# Range of the simple Stokes-gain law

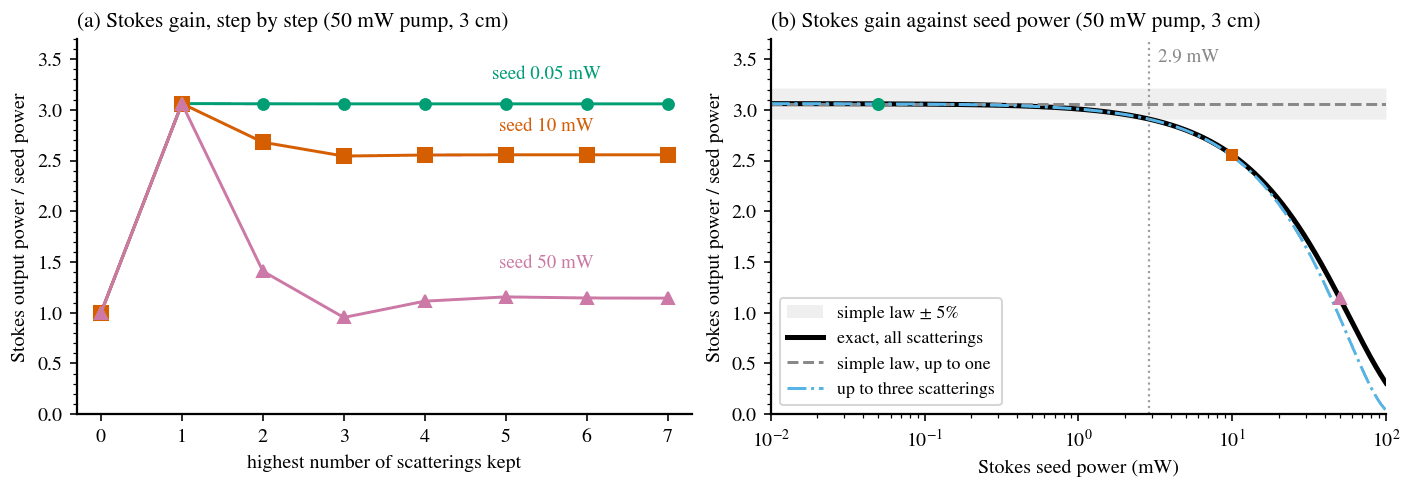

**Figure 1.** Calculated forward Brillouin gain in an ideal silicon waveguide with rough typical parameters, without loss or dispersion. (a) Gain as successive scatterings by the acoustic vibration are included. (b) Gain against seed power. The dotted line marks where the exact curve leaves the ±5% band.

With at most one scattering, the Stokes gain is $(1+GPL/2)^2$, where $G=1000\ \mathrm{W^{-1}m^{-1}}$ is the gain coefficient, $P$ the pump power and $L$ the length. Seed power does not appear, hence the flat dashed line in Fig. 1b. For this pump and length, the law holds within 5% for seeds up to 2.9 mW, about 6% of the pump power. The initial shortfall is proportional to seed power, so a 1% tolerance allows only about 0.6 mW.

Figure 1a shows what ends this range. A stronger seed deepens the vibration, and Stokes light scattered out of its line and back returns with reversed sign. This causes the drop from step 1 to step 2; the pink plateau shows how little amplification survives when seed and pump are equal. Keeping three scatterings extends the useful range beyond the orange square in Fig. 1b, but not to the pink triangle.